When a sparse density matrix is purified, each step may be followed by deleting all elements outside a fixed pattern. Purification mends wrong occupations, but it leaves a tilt of the occupied space as it is. Deletion then passes on a fraction $\mu$ of a given tilt mode and adds a fresh contribution, at most $\sqrt{1-\mu}\,\|w\|$, where $\|w\|$ is the size of the part deleted from the correct matrix. The coloured curves show how the tilt $\|Y_{n_s}\|$ builds up under this strongest driving, to first order in the errors.

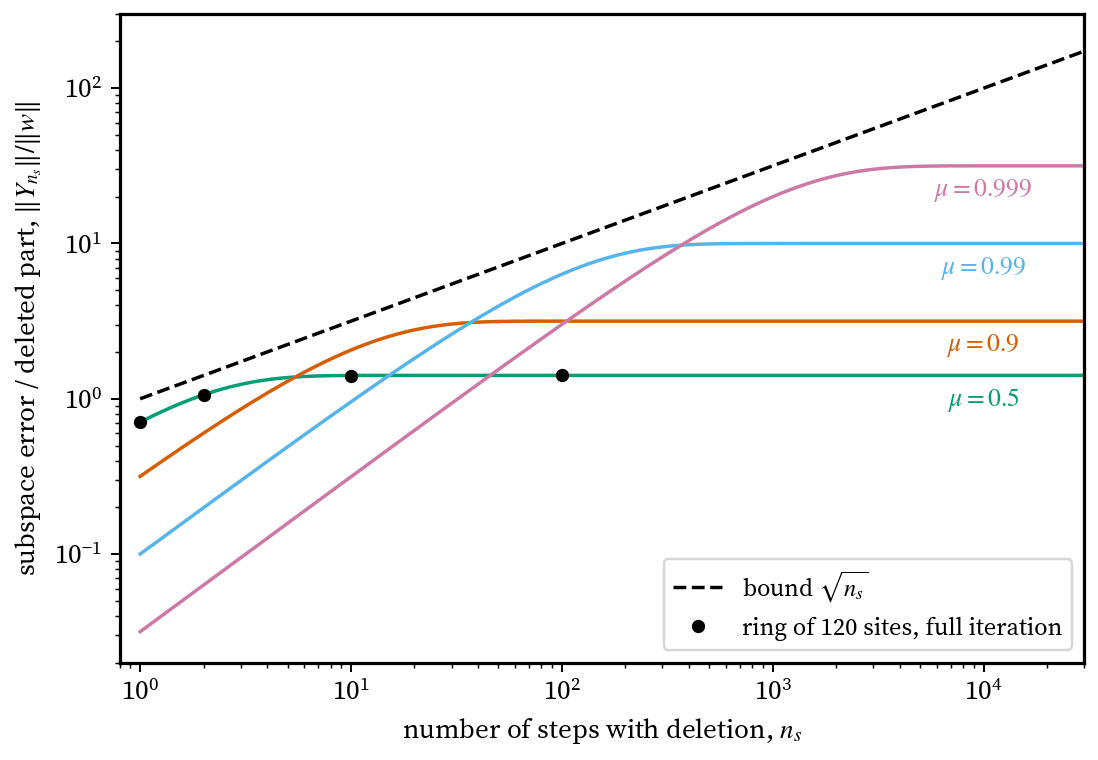

Follow the light blue curve from its left end to its plateau and count the decades it climbs. The contributions add up as $1+\mu+\mu^2+\dots$, which tends to $1/(1-\mu)$, so the climb measures $1-\mu$ directly. Start and plateau also lie equally far below and above $10^0$, because their heights are $\sqrt{1-\mu}$ and $1/\sqrt{1-\mu}$. The weaker the fresh contribution, the higher the final error.

Now take a mode beyond those drawn, one that starts at $10^{-2}$. Reflecting the start about $10^0$ puts its plateau at $10^2$. The climb is four decades, so $1-\mu=10^{-4}$. After $1/(1-\mu)=10^4$ steps the curve has reached about 63% of its plateau; levelling off takes a few times longer.